# Work-function spread of a metal gate with two grain orientations

A polycrystalline metal gate is modelled as a patchwork of grains. Each grain takes one of two orientations, and each orientation has its own work function. The area-averaged work function then differs from one gate to the next. This tutorial derives its standard deviation in two ways: from pairs of points on the gate, and from a generating function.

## Model and result

Grain $i$ covers the area $A_i$ inside the gate outline, with $i=1,\dots,N$. Grains cut by the outline count with their inside part, and grain boundaries have zero area. The gate area and the area fractions are

$$A=\sum_i A_i,\qquad w_i=\frac{A_i}{A},\qquad \sum_i w_i=1 .$$

The work function of grain $i$ is $\Phi_i=\Phi_L+\Delta\Phi\,\chi_i$, with $\Delta\Phi>0$. The variable $\chi_i$ is 1 with probability $p$ and 0 with probability $1-p$. The draws are independent, and $p$ is the same for large and small grains. Angle brackets denote the mean over these draws with the grain map held fixed.

The quantity of interest is

$$\bar\Phi=\sum_i w_i\Phi_i .$$

The result to be derived is

$$\boxed{\;\sigma=\Delta\Phi\sqrt{p(1-p)\,S},\qquad S=\sum_i w_i^2=\frac{\sum_i A_i^2}{\left(\sum_i A_i\right)^2}\;}$$

## Derivation 1: pairs of points on the gate

Treat the work function as a field $\Phi(\mathbf r)$ that is constant within each grain. Its area average is

$$\bar\Phi=\frac1A\int_A\Phi(\mathbf r)\,d^2r .$$

Subtract the mean, square, and average over the draws. The square of one integral is a double integral, so

$$\sigma^2=\frac1{A^2}\int_A\!\int_A C(\mathbf r,\mathbf r')\,d^2r\,d^2r',$$

where $C(\mathbf r,\mathbf r')=\langle\Phi(\mathbf r)\Phi(\mathbf r')\rangle-\langle\Phi(\mathbf r)\rangle\langle\Phi(\mathbf r')\rangle$ is the covariance of the field at two points. There are two cases.

**Both points in the same grain.** The two values of $\chi$ are equal, and $\chi^2=\chi$ because $\chi$ is 0 or 1. Hence $\langle\chi^2\rangle=p$ and

$$C=\Delta\Phi^2\,(p-p^2)=\Delta\Phi^2\,p(1-p).$$

**Points in different grains.** Independence gives $\langle\chi_i\chi_j\rangle=p^2$, so

$$C=\Delta\Phi^2\,(p^2-p^2)=0 .$$

The double integral therefore collects contributions from same-grain pairs alone. For grain $i$, each of the two points ranges over the area $A_i$, which contributes $A_i^2$. Summing over the grains,

$$\sigma^2=\Delta\Phi^2\,p(1-p)\,\frac{\sum_iA_i^2}{A^2}=\Delta\Phi^2\,p(1-p)\,S .$$

The square root is the boxed result. This route also gives $S$ a meaning: it is the probability that two points, placed independently and uniformly on the gate, fall in the same grain.

That meaning carries over to a simulation mesh. If a gate has $M$ equal cells and $n_i$ of them belong to grain $i$, then $S=\sum_i n_i^2/M^2$ for the meshed grain map. Six cells with the grain labels 1, 2, 2, 3, 3, 3 give

$$S=\frac{1^2+2^2+3^2}{6^2}=\frac7{18}.$$

## Derivation 2: the cumulant generating function

This route starts from the full distribution of $\bar\Phi$. Define, for real $t$ in units of inverse energy,

$$K(t)=\ln\left\langle \exp(t\bar\Phi)\right\rangle .$$

With $m(t)=\langle\exp(t\bar\Phi)\rangle$, differentiation gives

$$K''(t)=\frac{m''(t)}{m(t)}-\left(\frac{m'(t)}{m(t)}\right)^2 .$$

At $t=0$ one has $m=1$, $m'=\langle\bar\Phi\rangle$ and $m''=\langle\bar\Phi^2\rangle$. Thus $K''(0)=\sigma^2$.

Now insert the grains. Since the $w_i$ sum to 1,

$$\exp(t\bar\Phi)=\exp(t\Phi_L)\prod_i\exp(t\,w_i\Delta\Phi\,\chi_i).$$

For independent draws the mean of the product is the product of the means. Each factor has two possible values, so its mean is $1-p+p\exp(t\,w_i\Delta\Phi)$. The logarithm turns the product into a sum:

$$K(t)=t\Phi_L+\sum_i f(t\,w_i\Delta\Phi),\qquad f(u)=\ln\left(1-p+p\,e^{u}\right).$$

The derivatives of $f$ are

$$f'(u)=\frac{p\,e^u}{1-p+p\,e^u},\qquad f''(u)=\frac{p(1-p)\,e^u}{\left(1-p+p\,e^u\right)^2}.$$

At $u=0$ they equal $p$ and $p(1-p)$. Each derivative with respect to $t$ brings down a factor $w_i\Delta\Phi$. Hence

$$K'(0)=\Phi_L+p\,\Delta\Phi,\qquad K''(0)=\Delta\Phi^2\,p(1-p)\sum_iw_i^2 .$$

The first expression is the mean, and the second is $\sigma^2$, in agreement with the boxed result.

One more derivative gives the third central moment:

$$\left\langle(\bar\Phi-\langle\bar\Phi\rangle)^3\right\rangle=\Delta\Phi^3\,p(1-p)(1-2p)\sum_iw_i^3 .$$

It vanishes at $p=1/2$ and is negative for $1/2<p<1$.

## From grain areas to $S$

Let $\bar A=A/N$ be the mean grain area on the gate, and define the relative spread with divisor $N$:

$$\mathrm{CV}^2=\frac{1}{N\bar A^2}\sum_i(A_i-\bar A)^2 .$$

Expanding the square gives $\sum_iA_i^2=N\bar A^2(1+\mathrm{CV}^2)$. Division by $A^2=N^2\bar A^2$ yields

$$S=\frac{1+\mathrm{CV}^2}{N}.$$

With this definition of CV the relation is an identity for any $N$. Many grains are needed when CV is replaced by the relative spread $c$ of a parent distribution. For independent areas with finite mean and variance, the law of large numbers gives $NS\to1+c^2$ as $N\to\infty$.

If the grain map also varies from gate to gate, the law of total variance applies. The conditional mean $\Phi_L+p\,\Delta\Phi$ is the same for every map, so it adds no variance. The total variance is the boxed one with $S$ replaced by its mean over maps, $E[S]$.

Gamma-distributed areas give $E[S]$ in closed form. Draw $N\ge2$ independent areas with a common scale and shape $k=1/c^2$, then rescale them to fill the gate. Each fraction $w_i$ follows a beta distribution with parameters $k$ and $(N-1)k$, whose second moment is $k(k+1)/[Nk(Nk+1)]$. Summing over $N$ grains,

$$E[S]=\frac{k+1}{Nk+1}=\frac{1+c^2}{N+c^2}.$$

## A gate with 20 nm grains

Take a model metal gate of length 100 nm and assumed width 100 nm. A grain size $d$ of 20 nm is taken to mean $\bar A=d^2$, so

$$N=\frac{L_gW_g}{d^2},$$

which gives 25 grains. The other model parameters are assumed: $\Delta\Phi$ = 0.2 eV, $p$ = 0.6 and CV = 0.5. Then $S$ = 0.0500, and the spread is $\sigma$ = 21.9 meV.

| Grain model | $\sigma$ (meV) |
|---|---|
| Equal areas, CV = 0 | 19.6 |
| Unequal areas, CV as assumed | 21.9 |
| Gamma-distributed areas, $c$ = CV, averaged over maps | 21.8 |

The area spread raises $\sigma$ above the equal-area value. The finite number of grains places the gamma-model value 0.50 % below the value from $(1+c^2)/N$.

Substituting $N$ shows the scaling:

$$\sigma=\Delta\Phi\sqrt{p(1-p)(1+\mathrm{CV}^2)}\;\frac{d}{\sqrt{L_gW_g}} .$$

At fixed CV, $p$ and $\Delta\Phi$, halving the grain size halves the spread. If the device model sets the threshold voltage to $\bar\Phi/e$ plus a constant, with $e$ the elementary charge, its standard deviation is $\sigma/e$, or 21.9 mV here.

## What each route assumes

Both routes assume two work functions, one probability $p$ for all grains, and a plain area average.

**Derivation 1** uses independence through pairs alone: it needs $\langle\chi_i\chi_j\rangle=p^2$ for $i\ne j$. It makes no use of triples or larger groups of grains. It can therefore be extended to correlated grains. Let every pair of different grains have the same correlation coefficient $\rho$. Different-grain point pairs then contribute $\rho\,\Delta\Phi^2p(1-p)$, and their share of all pairs is $1-S$. Hence

$$\sigma^2=\Delta\Phi^2\,p(1-p)\left[S+\rho(1-S)\right].$$

With an assumed $\rho$ of 0.05, the model gate has $\sigma$ = 30.6 meV, which is larger than the independent-grain value.

The grain size $d$ is varied in the plot, for independent grains and for $\rho$ = 0.05, with $L_g$ = 100 nm, $W_g$ = 100 nm, $\Delta\Phi$ = 0.2 eV, $p$ = 0.6 and CV = 0.5 held fixed. For independent grains $\sigma$ falls in proportion to $d$, whereas with correlation it levels off towards $\Delta\Phi\sqrt{p(1-p)\rho}$ = 21.9 meV, so that refining the grains further brings little gain.

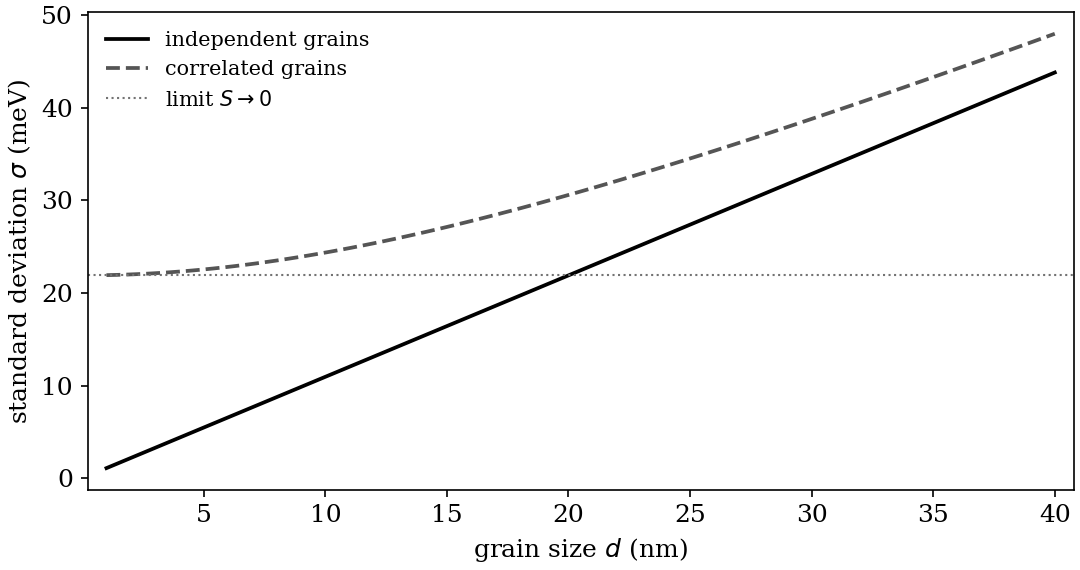

**Derivation 2** uses mutual independence of all the grains, because the mean of the whole product is factorised. In return, $K(t)$ contains every moment of $\bar\Phi$, including the third central moment given above.